Critical steam-to-hydrogen ratio for oxidation

STUDENT: A stream of hydrogen carrying a trace of steam passes over a hot semiconductor M. Hydrogen far outnumbers steam. Why should that not settle the matter and reduce any dioxide MO₂ back to M?

LECTURER: Because the steam-to-hydrogen ratio has to be compared with a threshold, and the threshold need not be near one. It follows from Gibbs energies of formation. The reaction is

M(s) + 2 H₂O(g) = MO₂(s) + 2 H₂(g)   (1)

Write r = p(H₂O)/p(H₂) for the ratio of partial pressures. I claim that MO₂ is stable against reduction to M if r > r_c, and unstable if r < r_c, where

r_c = exp{[ΔGf(MO₂) − 2 ΔGf(H₂O)]/(2RT)}   (2)

Here R is the gas constant, T the absolute temperature, and each ΔGf a standard molar Gibbs energy of formation at T, with H₂O as a gas.

STUDENT: What do I have to accept before you start?

LECTURER: Four premises.

First, solids and gas share one temperature T and one pressure P, both held fixed, and the only work is that of expansion.

Second, the gas is an ideal mixture of H₂O, H₂ and possibly an inert diluent.

Third, M and MO₂ are pure, separate solids. Their chemical potentials are taken at the standard pressure p°, whatever P is, and surface and strain energies are left out.

Fourth, reaction (1) is the one reaction considered. Other oxides, hydrides and volatile products of M are excluded.

Step 1. The direction of the reaction

LECTURER: Let ξ be the extent of reaction in moles. When it grows by dξ, the amounts of M and H₂O change by −dξ and −2dξ, and those of MO₂ and H₂ by +dξ and +2dξ. At fixed T and P the Gibbs energy G changes by the sum of μ dn over all species, with μ the chemical potential. Hence dG = ΔG dξ, with

ΔG = μ(MO₂) + 2μ(H₂) − μ(M) − 2μ(H₂O)   (3)

With expansion work alone, a spontaneous change at fixed T and P lowers G. If ΔG < 0, M turns into MO₂. If ΔG > 0, MO₂ turns into M. If ΔG = 0, the two solids coexist in equilibrium with the gas.

STUDENT: You are cheating. G is the sum of nμ, and the μ of each gas moves as the composition moves. Where are the terms n dμ?

LECTURER: They add up to zero, but to show it I need the chemical potentials. Let me write them down and return to your objection at once.

Step 2. The chemical potentials

LECTURER: For a pure ideal gas, (∂μ/∂P) at fixed T is the molar volume, RT/P. Integrating from p° to p gives μ = μ° + RT ln(p/p°), where μ° depends on T. In an ideal mixture each gas has the chemical potential it would have alone at its partial pressure p_i = n_i P/N, where N is the total amount of gas. Therefore

μ_i = μ_i° + RT ln(p_i/p°)   (4)

For the solids the third premise gives μ(M) = μ°(M) and μ(MO₂) = μ°(MO₂).

Now your missing terms. At fixed T and P, dμ_i = RT (dn_i/n_i − dN/N). Multiply by n_i and sum over the gases:

Σ n_i dμ_i = RT (Σ dn_i − dN) = 0,

since the dn_i add up to dN. The solids contribute nothing, because their μ is constant. So equation (3) is the full derivative of G.

Step 3. The ratio appears

LECTURER: Put (4) into (3) and collect the standard parts in

ΔG° = μ°(MO₂) + 2μ°(H₂) − μ°(M) − 2μ°(H₂O)   (5)

The logarithms that remain are

2RT ln[p(H₂)/p°] − 2RT ln[p(H₂O)/p°] = 2RT ln[p(H₂)/p(H₂O)] = −2RT ln r.

The standard pressure has cancelled, and

ΔG = ΔG° − 2RT ln r   (6)

Step 4. Formation energies replace chemical potentials

STUDENT: I cannot look up an absolute chemical potential. Equation (5) is useless to me as it stands.

LECTURER: Then express it through formation reactions. The reference states are solid M, gaseous H₂ and gaseous O₂, each at T and p°. By definition

ΔGf(MO₂) = μ°(MO₂) − μ°(M) − μ°(O₂)

ΔGf(H₂O) = μ°(H₂O) − μ°(H₂) − ½ μ°(O₂)

Subtract twice the second line from the first. The oxygen terms are −μ°(O₂) and +μ°(O₂), and they cancel. What is left is the right side of (5):

ΔG° = ΔGf(MO₂) − 2 ΔGf(H₂O)   (7)

Step 5. The threshold

LECTURER: Set ΔG = 0 in (6). Then 2RT ln r_c = ΔG°, and with (7) this is equation (2). Using ΔG° = 2RT ln r_c in (6) gives the compact form

ΔG = −2RT ln(r/r_c)   (8)

Since RT is positive, ΔG is negative for r > r_c and positive for r < r_c. That proves the claim in both directions.

STUDENT: The 2 under RT bothers me. I could write the reaction for half a mole of M, with one H₂O and one H₂. Then there is a single logarithm, and the 2 is gone.

LECTURER: The 2 has moved. For half a mole the standard Gibbs energy is ΔG°/2, and the equilibrium condition reads ΔG°/2 − RT ln r_c = 0. Solve it and you have ln r_c = ΔG°/(2RT) again. The threshold does not depend on how the reaction is scaled.

STUDENT: And if my table uses another standard pressure, p′ instead of p°?

LECTURER: Let L = ln(p′/p°). Each gaseous μ° rises by RT·L, while under the third premise the solids stay where they are. Forming MO₂ uses one mole of O₂, so ΔGf(MO₂) changes by −RT·L. Forming H₂O makes one mole of gas from one and a half, so ΔGf(H₂O) changes by −½RT·L. In (7) the changes are −RT·L + RT·L = 0. Take both formation energies at the same standard pressure, and r_c comes out the same.

Step 6. Total pressure and dilution

STUDENT: Here I really do object. Oxidation binds oxygen into a solid. Surely compression must favour it.

LECTURER: Count the gas molecules in (1): two on the left, two on the right. With mole fractions y, the ratio is

r = y(H₂O)P/[y(H₂)P] = y(H₂O)/y(H₂)   (9)

P drops out of r, and under the premises r_c is a function of T. Neither side of the comparison contains P. An inert diluent lowers y(H₂O) and y(H₂) by the same factor, so it leaves r unchanged too, provided that it brings in no steam or hydrogen of its own.

STUDENT: But with dry oxygen instead of steam?

LECTURER: Then your intuition is right. For M + O₂ = MO₂ one mole of gas disappears. The oxide is stable if μ(MO₂) < μ(M) + μ(O₂), and with (4) this becomes

p(O₂)/p° > exp[ΔGf(MO₂)/(RT)]   (10)

This fixes a partial pressure. The corresponding mole fraction is that pressure divided by P, so it falls when the gas is compressed.

STUDENT: Now I have two criteria for one oxide. What if they disagree?

LECTURER: They cannot, once the gas is in equilibrium with itself. Suppose H₂, O₂ and H₂O have equilibrated, so that μ(H₂O) = μ(H₂) + ½ μ(O₂). With (4) and the definition of ΔGf(H₂O),

ΔGf(H₂O) + RT ln r = ½ RT ln[p(O₂)/p°],

and therefore p(O₂)/p° = r² exp[2ΔGf(H₂O)/(RT)]. Insert this into (10):

r² > exp{[ΔGf(MO₂) − 2ΔGf(H₂O)]/(RT)}.

The square root of both sides is r > r_c. The second route, through oxygen, leads to the same threshold.

Step 7. A finite amount of gas

STUDENT: The reaction eats steam and makes hydrogen. So r drifts while you compare it with r_c. Which r do you mean?

LECTURER: The r of the gas that touches the solid at that moment. If fresh gas keeps that ratio fixed, the sign of ΔG stays fixed, and the conversion is favoured until one solid is used up. For a sealed batch, follow the drift. Start with a moles of H₂O and b moles of H₂, with enough of both solids. After an extent ξ,

dG/dξ = ΔG° + 2RT ln[(b + 2ξ)/(a − 2ξ)]   (11)

The derivative of this with respect to ξ is 4RT[1/(b + 2ξ) + 1/(a − 2ξ)], which is positive as long as both gases are present. G is therefore convex and has a single minimum, where (a − 2ξ)/(b + 2ξ) = r_c. Solving for the extent,

ξ* = (a − r_c b)/[2(1 + r_c)]   (12)

It is positive if a/b > r_c, so that oxide forms, and negative if a/b < r_c, so that oxide is reduced. In both cases the batch ends at r = r_c. The initial ratio tells you the direction, and the threshold tells you the end point.

Step 8. What the solids do under pressure

STUDENT: One loose end. You froze the chemical potentials of the solids at p°. They are squeezed by P like everything else.

LECTURER: Then replace that part of the third premise. Treat both solids as incompressible, with molar volumes V(M) and V(MO₂). Since (∂μ/∂P) at fixed T is the molar volume, each solid gains V(P − p°). Equation (6) acquires the term [V(MO₂) − V(M)](P − p°), and setting ΔG = 0 gives

r_c(P) = r_c exp{[V(MO₂) − V(M)](P − p°)/(2RT)}   (13)

Ideal gases alone thus do not remove the total pressure. The third premise is needed as well, and (13) measures what it costs. We can put a number on that in the example.

Numerical illustration: a model epitaxy reactor

STUDENT: Good. My reactor runs at 900 °C in hydrogen with 2 ppm of steam by mole, and no diluent. Do I get oxide?

LECTURER: Let us treat a model of such a reactor, with a model semiconductor M and its solid dioxide. The temperature is T = (900 + 273.15) K = 1173.15 K. I take assumed formation energies at this temperature, for p° = 100 kPa:

ΔGf(MO₂) = −700 kJ/mol
ΔGf(H₂O) = −180 kJ/mol

Equation (7) gives ΔG° = −340 kJ/mol, and 2RT is 19.5 kJ/mol. Equation (2) then gives

r_c = 2.70 × 10⁻⁸

The feed has mole fraction x of steam and 1 − x of hydrogen, so by (9)

r = x/(1 − x) = 2.00 × 10⁻⁶

The feed ratio exceeds the threshold by a factor of 74.2. In this model the oxide is stable, even though hydrogen far outnumbers steam.

STUDENT: You assumed the formation energies. How much would they have to change to reverse the verdict?

LECTURER: Equation (8) answers that. With the feed as it is, ΔG = −84.0 kJ/mol. If ΔG° were higher by more than 84.0 kJ/mol, ΔG would turn positive and the oxide would be reduced. A smaller increase leaves the verdict standing.

STUDENT: Suppose I keep your values and dry the gas instead. How dry is dry enough?

LECTURER: The steam fraction must fall below y_c = r_c/(1 + r_c), which is 27.0 ppb by mole. Below that, the model oxide is unstable against reduction to M.

The threshold y_c climbs steeply as ΔGf(MO₂) becomes less negative, and it meets the feed's 2 ppm of steam at −616 kJ/mol. The plot shows y_c against ΔGf(MO₂), with the temperature held at 900 °C and ΔGf(H₂O) at −180 kJ/mol. Above the curve the oxide is stable, and below it the oxide is unstable against reduction to M, so at the assumed formation energy drying the gas means moving down the vertical line until it crosses the curve.

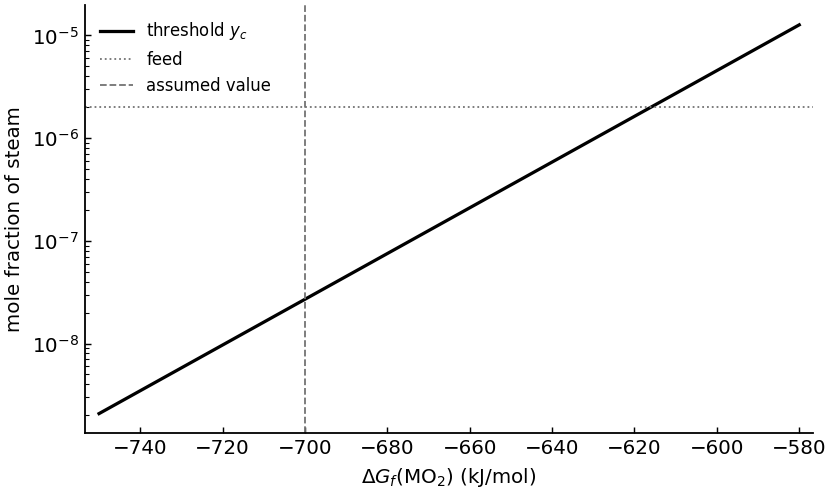

STUDENT: Or I pump the reactor down from 100 kPa to 10 kPa. There is less steam then.

LECTURER: There is less steam, and less hydrogen by the same factor. Compare the partial pressure of steam in your feed with the threshold y_c P:

At 100 kPa: feed 0.200 Pa, threshold 0.00270 Pa.
At 10 kPa: feed 0.0200 Pa, threshold 2.70 × 10⁻⁴ Pa.

Both fall together, so their quotient does not change and the verdict stays.

STUDENT: And the squeezed solids?

LECTURER: Take assumed molar volumes of 12 cm³/mol for M and 25 cm³/mol for MO₂. By (13), going from 100 kPa to 10 kPa lowers r_c by the fraction 6.00 × 10⁻⁵. The feed ratio still lies above the threshold. For this model reactor, pumping down does not make the oxide unstable, whereas drying the hydrogen to below 27.0 ppb of steam does.